# Source-polarisation error of a rotating-polariser ellipsometer

**Student:** The polariser comes after the monochromator, and whatever enters it leaves linearly polarised along its axis. So the polarisation of the source cannot matter.

**Lecturer:** The polariser fixes the *state* of the light behind it, but the *flux* that passes still depends on what arrives. If the source is partly polarised, that flux changes as the polariser turns. Let me state the premises, and then we can see what this does to the measured coefficients.

1. Unpolarised light of constant flux $\Phi$ enters a grating monochromator. The monochromator transmits the fraction $T_1$ of the power polarised along an azimuth $t$ and the fraction $T_2$ of the power polarised at right angles to it, with $T_1\ge T_2\ge 0$ and $T_1>0$. It does not mix the two components.
2. The light then meets, in order, an ideal linear polariser at the variable azimuth $P$, the sample, an ideal linear analyser at the fixed azimuth $A$ with $0<A<\pi/2$, and the detector.
3. The sample is isotropic and does not depolarise. Its field reflection coefficients $r_p$ and $r_s$ are non-zero, and $r_p/r_s=\tan\psi\,e^{i\Delta}$ with $0<\psi<\pi/2$.
4. The detector signal is proportional to the flux, without background.

In each beam the directions $p$, $s$ and propagation form a right-handed triad. Azimuths are counted from $p$ towards $s$.

## The source factor

**Student:** Then start with the flux behind the polariser. Do I add fields or powers?

**Lecturer:** Unpolarised light has equal powers $\Phi/2$ along any two perpendicular directions, and the two components are uncorrelated. The monochromator changes the powers to $T_1\Phi/2$ and $T_2\Phi/2$. It leaves the components uncorrelated, so the interference term averages to zero and you add powers. The polariser projects the first field with the factor $\cos(P-t)$ and the second with $\sin(P-t)$, up to a sign. Hence

$$\Phi_P=\frac{\Phi}{2}\left[T_1\cos^2(P-t)+T_2\sin^2(P-t)\right].$$

Now insert $\cos^2x=(1+\cos2x)/2$ and $\sin^2x=(1-\cos2x)/2$:

$$\Phi_P=\frac{\Phi}{4}\left[(T_1+T_2)+(T_1-T_2)\cos(2P-2t)\right].$$

Taking out the mean gives

$$\Phi_P=\frac{\Phi(T_1+T_2)}{4}\left[1+e\cos(2P-2t)\right],\qquad e=\frac{T_1-T_2}{T_1+T_2}.$$

Here $e$ is a modulation amplitude, not the base of the exponential, and $0\le e\le1$.

**Student:** So $e=0$ when both polarisations pass equally well, and the source factor is constant.

**Lecturer:** Yes. That is the case which the usual evaluation assumes.

## The sample factor

**Student:** Why may I multiply this flux by a separate sample factor? The source might change the sample's response too.

**Lecturer:** Behind the ideal polariser the field is $E(\cos P,\sin P)$ in the $(p,s)$ basis. Its direction depends on $P$ alone, and the source enters through $|E|^2$, which is proportional to $\Phi_P$. The sample and the analyser act linearly on the field. The detected flux is therefore $\Phi_P$ times a fraction that depends on $P$, $A$ and the sample.

To find this fraction, let the sample multiply the two components by $r_p$ and $r_s$, and then project onto the analyser direction $(\cos A,\sin A)$. The fraction is

$$g(P)=\left|r_p\cos A\cos P+r_s\sin A\sin P\right|^2.$$

Factor out $|r_s|^2$ and expand the square:

$$\frac{g}{|r_s|^2}=\tan^2\psi\cos^2A\cos^2P+\sin^2A\sin^2P+2\tan\psi\cos\Delta\sin A\cos A\sin P\cos P.$$

The double-angle formulas turn $\cos^2P$, $\sin^2P$ and $2\sin P\cos P$ into $(1+\cos2P)/2$, $(1-\cos2P)/2$ and $\sin2P$. Factor out $\cos^2A/2$ as well:

$$\frac{2g}{|r_s|^2\cos^2A}=(\tan^2\psi+\tan^2A)+(\tan^2\psi-\tan^2A)\cos2P+2\tan\psi\tan A\cos\Delta\,\sin2P.$$

Dividing by the mean shows that $g$ is proportional to $1+\alpha\cos2P+\beta\sin2P$, with

$$\alpha=\frac{\tan^2\psi-\tan^2A}{\tan^2\psi+\tan^2A},\qquad
\beta=\frac{2\tan\psi\tan A\cos\Delta}{\tan^2\psi+\tan^2A}.$$

**Student:** And how do I get back to the ellipsometric angles?

**Lecturer:** Solve the first relation for $\tan\psi$. Then use $1-\alpha^2=4\tan^2\psi\tan^2A/(\tan^2\psi+\tan^2A)^2$ in the second:

$$\tan\psi=\tan A\sqrt{\frac{1+\alpha}{1-\alpha}},\qquad \cos\Delta=\frac{\beta}{\sqrt{1-\alpha^2}}.$$

The positive roots apply because both tangents are positive. The signal contains $\cos\Delta$ but not $\sin\Delta$, so I report $\Delta$ between $0$ and $\pi$. The second relation also gives $\alpha^2+\beta^2=1-(1-\alpha^2)\sin^2\Delta\le1$, which we shall need.

## The product and its harmonics

**Student:** Both factors oscillate at $2P$. Surely the coefficients just add, and I get $\alpha+e\cos2t$ and $\beta+e\sin2t$.

**Lecturer:** Those are the numerators. But the factors multiply, and the product of two oscillations contributes to the mean. Apart from a constant factor, the signal is

$$S(P)=\left[1+e\cos(2P-2t)\right]\left[1+\alpha\cos2P+\beta\sin2P\right].$$

Multiply out:

$$S=1+\alpha\cos2P+\beta\sin2P+e\cos(2P-2t)+e\cos(2P-2t)(\alpha\cos2P+\beta\sin2P).$$

The fourth term is $e\cos2t\cos2P+e\sin2t\sin2P$. For the last term, the product formulas give

$$\cos(2P-2t)\cos2P=\tfrac12\left[\cos2t+\cos(4P-2t)\right],$$

$$\cos(2P-2t)\sin2P=\tfrac12\left[\sin2t+\sin(4P-2t)\right].$$

Collecting equal harmonics, we have

$$S=D+(\alpha+e\cos2t)\cos2P+(\beta+e\sin2t)\sin2P+H(P),$$

$$D=1+\frac e2(\alpha\cos2t+\beta\sin2t),$$

$$H(P)=\frac e2\left[\alpha\cos(4P-2t)+\beta\sin(4P-2t)\right].$$

**Student:** My fit has no $4P$ term. Does $H$ then leak into the $2P$ coefficients?

**Lecturer:** Not if you take the coefficients over a full turn:

$$a_0=\frac1{2\pi}\int_0^{2\pi}S\,dP,\qquad
a_2=\frac1\pi\int_0^{2\pi}S\cos2P\,dP,\qquad
b_2=\frac1\pi\int_0^{2\pi}S\sin2P\,dP.$$

Different harmonics are orthogonal over this interval, so $H$ contributes nothing to the three integrals. They yield $a_0=D$, $a_2=\alpha+e\cos2t$ and $b_2=\beta+e\sin2t$. The evaluation divides by the mean, which also removes the unknown constant factor:

$$\boxed{\alpha'=\frac{\alpha+e\cos2t}{D},\qquad \beta'=\frac{\beta+e\sin2t}{D}}$$

**Student:** What if $D$ is zero?

**Lecturer:** It cannot be. The Cauchy–Schwarz inequality gives $|\alpha\cos2t+\beta\sin2t|\le\sqrt{\alpha^2+\beta^2}\le1$. With $e\le1$ this means $D\ge\tfrac12$.

**Student:** Then how wrong is $\alpha'$, if the error is not simply $e\cos2t$?

**Lecturer:** Subtract $\alpha=\alpha D/D$ from $\alpha'$:

$$\alpha'-\alpha=\frac eD\left[\cos2t-\frac\alpha2(\alpha\cos2t+\beta\sin2t)\right].$$

The second part in the bracket comes from the shifted mean. Both parts are of first order in $e$, so dropping the change of $D$ is not a consistent first-order approximation for general $\alpha$ and $\beta$. The same subtraction for $\beta$ gives

$$\beta'-\beta=\frac eD\left[\sin2t-\frac\beta2(\alpha\cos2t+\beta\sin2t)\right].$$

## What the fourth harmonic tells you

**Student:** Can I see the fault in the data, or do the wrong coefficients look like those of another sample?

**Lecturer:** Look at $H$. Expanding the shifted angles gives

$$H=\frac e2\left[(\alpha\cos2t-\beta\sin2t)\cos4P+(\alpha\sin2t+\beta\cos2t)\sin4P\right].$$

Square the two coefficients and add. The cross terms cancel, and $\cos^22t+\sin^22t=1$ leaves $(e/2)^2(\alpha^2+\beta^2)$. Relative to the mean, the $4P$ amplitude is

$$\boxed{h_4=\frac{e\sqrt{\alpha^2+\beta^2}}{2D}}$$

With $e=0$ the signal has no $4P$ term. Under our premises, a non-zero $h_4$ therefore proves that the source is polarised.

**Student:** And if I find $h_4=0$, the source is clean?

**Lecturer:** No. The amplitude also vanishes if $\alpha=\beta=0$, which means $\psi=A$ and $\cos\Delta=0$. Then $D=1$, and you measure $\alpha'=e\cos2t$ and $\beta'=e\sin2t$. The error is present while its $4P$ signature is absent. Changing $A$ makes $\alpha$ non-zero and brings the signature back if $e>0$.

**Student:** Fine, so I choose a good $A$. A scan then gives me two $2P$ coefficients and two $4P$ coefficients, and I have four unknowns: $\alpha$, $\beta$, $e$ and $t$. I can solve for everything from one scan.

**Lecturer:** Counting equations does not settle that. Write the source factor as $1+u\cos2P+v\sin2P$, with $u=e\cos2t$ and $v=e\sin2t$. Now exchange $(\alpha,\beta)$ with $(u,v)$. The two factors of $S$ change places, and their product stays the same at every $P$.

**Student:** But the exchanged pair might be unphysical.

**Lecturer:** Take $0<e<1$ and $0<\alpha^2+\beta^2<1$. The exchanged source has modulation $\sqrt{\alpha^2+\beta^2}$, which is below one. The exchanged sample has $|u|<1$ and $u^2+v^2<1$, so the inversion formulas return a valid $\psi$ and $\cos\Delta$. Both assignments satisfy the premises. Unless the two pairs coincide, one scan without further information cannot tell you which pair belongs to the sample.

## Removing the error

**Student:** Then I need the source factor from a separate measurement.

**Lecturer:** Keep the monochromator and the polariser in place, remove the sample and the analyser, and send the beam straight to the detector. This needs one more premise: the detector responds equally to all linear polarisations. The signal is then proportional to $1+e\cos(2P-2t)$, and its normalised $2P$ coefficients are $e\cos2t$ and $e\sin2t$.

**Student:** With those known, I still have $D$ in the denominator, and $D$ contains the $\alpha$ and $\beta$ I am looking for.

**Lecturer:** You can eliminate it. The boxed coefficients give

$$\alpha=D\alpha'-e\cos2t,\qquad \beta=D\beta'-e\sin2t.$$

Put these into the definition of $D$:

$$D=1+\frac e2\left[D(\alpha'\cos2t+\beta'\sin2t)-e\right].$$

Collect the terms with $D$ on the left:

$$D\left[1-\frac e2(\alpha'\cos2t+\beta'\sin2t)\right]=1-\frac{e^2}2.$$

The right side is at least $\tfrac12$ and $D$ is positive, so the bracket is positive too and we may divide by it:

$$D=\frac{1-e^2/2}{1-\dfrac e2(\alpha'\cos2t+\beta'\sin2t)}.$$

Everything on the right is now measured. Calculate $D$ first, then $\alpha$ and $\beta$, and then the angles.

**Student:** Could I skip this and put $\alpha'$ and $\beta'$ into the inversion formulas anyway?

**Lecturer:** You would get wrong angles, and sometimes none at all. Let $A$ tend to zero at fixed $\psi$. Then $\alpha\to1$ and $\beta\to0$. For $t=0$ and $e>0$ the measured coefficient tends to $(1+e)/(1+e/2)$, which exceeds one, and the square root for $\tan\psi$ is no longer real.

## A grating monochromator before the polariser

**Student:** Let me see it with numbers.

**Lecturer:** Take a model monochromator with assumed transmittances $T_1$ = 0.55 and $T_2$ = 0.45, and an assumed azimuth $t$ = 20° of the better transmitted polarisation. The model sample, a film on a wafer, has the assumed angles $\psi$ = 25° and $\Delta$ = 110°. The analyser is set to $A$ = 30°.

The source modulation is $e$ = 0.100. The sample formulas give $\alpha$ = −0.2104 and $\beta$ = −0.3344, and with these $D$ = 0.9812. The boxed results then give $\alpha'$ = −0.1364 and $\beta'$ = −0.2753.

**Student:** I put the primed values into the inversion formulas as if the source were unpolarised, and compare:

| Quantity | Model sample | Uncorrected evaluation | Error |
|---|---|---|---|
| $\psi$ (degrees) | 25 | 26.72 | 1.72 |
| $\Delta$ (degrees) | 110 | 106.13 | -3.87 |

So $\psi$ comes out too large and $\Delta$ too small. Does the scan warn me?

**Lecturer:** Yes. The relative $4P$ amplitude is $h_4$ = 0.0201, whereas an unpolarised source would give zero. Now apply the correction with the known $e$ and $t$.

**Student:** From $\alpha'$ and $\beta'$ I recover $D$ = 0.9812, then $\alpha$ = −0.2104 and $\beta$ = −0.3344. The angles become $\psi$ = 25.00° and $\Delta$ = 110.00°, which are those of the model sample.

**Lecturer:** Is there an azimuth $t$ at which the uncorrected evaluation would give both angles correctly? The plot shows the errors of $\psi$ and $\Delta$ against $t$, with $T_1$ = 0.55, $T_2$ = 0.45, $\psi$ = 25°, $\Delta$ = 110° and $A$ = 30° held fixed. Each error changes sign as $t$ turns, but where one vanishes the other is close to its largest size, so no azimuth removes both.

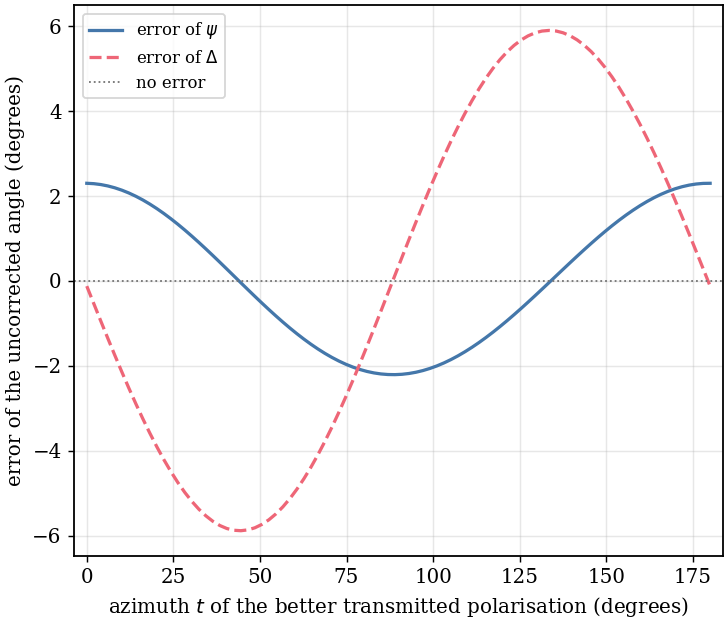

